# Ward–Dutton charge partition: a wrong attempt and its repair

My first attempt below is **wrong**: it swaps the weights of source and drain.

## Premises

I take a uniform n-channel of width $W$, with the source at $x=0$, the drain at $x=L$ and a constant, field-independent mobility $\mu$. I use the gradual-channel approximation with drift transport, and omit traps, generation, leakage, contact resistance and overlap capacitance.

The signed channel charge per area is $q_i=-C_iU$, with $U=V_G-V_{th}-V(x,t)\ge0$. Here $C_i$ is the gate capacitance per area, $V_G$ the gate voltage, $V_{th}$ a constant threshold and $V$ the channel potential. With the current $I$ counted from drain to source, drift and continuity read

$$I=\mu WC_iU\frac{\partial V}{\partial x},\qquad \frac{\partial I}{\partial x}=W\dot q_i. \tag{1}$$

Terminal currents count into the device: $I_D=I(L)$ and $I_S=-I(0)$. The transport current is the channel average of $I$, fixed by the instantaneous end values $U_S$ and $U_D$:

$$I_T=\frac1L\int_0^L I\,dx=\frac{\mu WC_i}{2L}\left(U_S^2-U_D^2\right). \tag{2}$$

To evaluate charges I assume quasi-static operation, meaning the steady profile at the instantaneous voltages. A steady $I$ is independent of $x$, so $U^2$ is linear in $x$:

$$q_i=-C_iU_S\sqrt{1-(1-\eta^2)\,x/L},\qquad \eta=U_D/U_S. \tag{3}$$

I write $C_0=C_iWL$.

## The wrong attempt

I integrate continuity from $x$ to $L$ and average over $x$:

$$I_D=I_T+\frac WL\int_0^L dx\int_x^L \dot q_i(x')\,dx'. \tag{4}$$

Exchanging the order of integration, I write

$$I_D=I_T+\frac WL\int_0^L (L-x')\,\dot q_i(x')\,dx'.\qquad\textbf{(wrong)} \tag{5}$$

I read off a drain charge and give the remainder to the source, marking wrong quantities with a tilde:

$$\tilde Q_D=W\int_0^L\left(1-\frac xL\right)q_i\,dx,\qquad \tilde Q_S=W\int_0^L\frac xL\,q_i\,dx.$$

At pinch-off, $\eta=0$, profile (3) gives the wrong answer $\tilde Q_D=-\tfrac25C_0U_S$ and $\tilde Q_S=-\tfrac4{15}C_0U_S$. The drain gets 60% of the charge, although the channel is empty at its end.

## The symptom

Two checks miss the fault: the charges add up to the channel charge, and they are equal at $\eta=1$.

An antisymmetric drive exposes it. I fix the gate, bias the channel at a uniform $U=U_0>0$, and apply small signals $+ve^{st}$ to the drain and $-ve^{st}$ to the source, with $s$ the complex frequency. With $G=\mu WC_iU_0/L$, the amplitudes are $I_T=2Gv$ and, quasi-statically, $\delta q_i=C_iv(2x/L-1)$. My wrong charge then gives

$$\tilde Y=\frac{\tilde I_D}{v}=2G-\frac{sC_0}{6},$$

a negative capacitance.

I test this by solving the linearised equations (1) without any partition. They describe a passive RC line:

$$\frac{\partial^2\delta V}{\partial x^2}=\frac{sC_0}{GL^2}\,\delta V,\qquad \delta V=v\,\frac{\sinh[\theta(2x/L-1)]}{\sinh\theta},\qquad \theta^2=\frac{sC_0}{4G}.$$

The drain current is $GL\,\partial_x\delta V$ at $x=L$, so

$$Y=2G\,\theta\coth\theta=2G+\frac{sC_0}{6}+O(s^2). \tag{6}$$

My capacitance has the right magnitude and the wrong sign.

## The faulty line

The fault is in (5). The domain of (4) is the triangle $0\le x\le x'\le L$. At fixed $x'$, the variable $x$ runs from $0$ to $x'$, which gives the factor $x'$. I used $L-x'$, which belongs to the other triangle.

## The mended derivation

I multiply continuity by each weight and integrate by parts:

$$W\int_0^L\frac xL\,\dot q_i\,dx=I(L)-I_T,\qquad W\int_0^L\left(1-\frac xL\right)\dot q_i\,dx=I_T-I(0).$$

The weights are independent of time, so

$$\boxed{I_D=I_T+\frac{dQ_D}{dt},\qquad Q_D=W\int_0^L\frac xL\,q_i\,dx}$$

$$\boxed{I_S=-I_T+\frac{dQ_S}{dt},\qquad Q_S=W\int_0^L\left(1-\frac xL\right)q_i\,dx}$$

This is the Ward–Dutton partition, and its derivation did not use the quasi-static assumption. The antisymmetric drive now gives $\delta Q_D=+C_0v/6$, in agreement with (6).

Inserting the quasi-static profile (3), I find

$$Q_D=-\frac{2C_0U_S}{15}\,\frac{2+4\eta+6\eta^2+3\eta^3}{(1+\eta)^2},\qquad Q_S=-\frac{2C_0U_S}{15}\,\frac{3+6\eta+4\eta^2+2\eta^3}{(1+\eta)^2}.$$

At pinch-off the drain's share is 40%. Since $\tilde Q_D=Q_S$, the error is

$$\tilde Q_D-Q_D=-\frac{2C_0U_S}{15}\,\frac{(1-\eta)(1+3\eta+\eta^2)}{(1+\eta)^2},$$

which vanishes at $\eta=1$.

The ratio $\eta$ alone fixes the drain's share of the channel charge, which I plot for the mended and the wrong weights from pinch-off, $\eta=0$, to the uniform channel, $\eta=1$. The mended share rises from 40% to one half, while the wrong one is its mirror image and falls from 60%. The gap is widest at pinch-off and closes only at $\eta=1$, which is why my check there missed the fault.

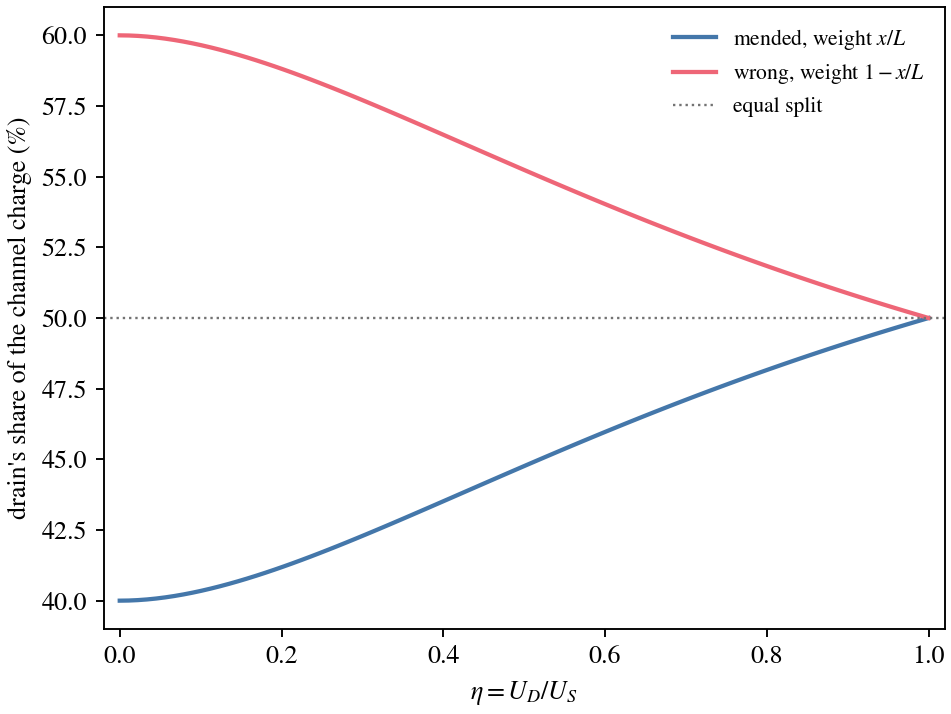

## Size of the error in a display pixel

I represent an amorphous-silicon pixel transistor of length 10 µm by this trap-free model, so the results are the model's. I assume a width of 50 µm, $C_i$ = 20 nF/cm², $\mu$ = 0.5 cm²/(V s), $V_{th}$ = 2 V and a pixel capacitance to ground $C_p$ = 0.5 pF. Then $C_0$ = 100 fF.

The gate is held at 13 V and the data line, acting as drain, at 11 V. This keeps $\eta=0$ while the pixel, acting as source, charges. The pixel obeys $C_p\dot V_S=-I_S$. With $Q_S=-\tfrac25C_0U_S$ and $\dot U_S=-\dot V_S$, this becomes

$$\dot V_S=\frac{I_T}{C_p+\tfrac25C_0}.$$

The swapped weights put $\tfrac4{15}$ in place of $\tfrac25$. At the instant when $V_S$ = 1 V, the transport current is 2.50 µA in both versions, and I obtain:

| Quantity | Mended | Wrong | Error in magnitude |
|---|---|---|---|
| $Q_D$ (fC) | −267 | −400 | 50% |
| $Q_S$ (fC) | −400 | −267 | −33% |
| $\dot V_S$ (V/µs) | 4.63 | 4.75 | 2.5% |

The swap moves 133 fC of electron charge from the source's account to the drain's. It understates the capacitance loading the pixel by $\tfrac2{15}C_0$ = 13.3 fF, so the model pixel charges 2.5% too fast.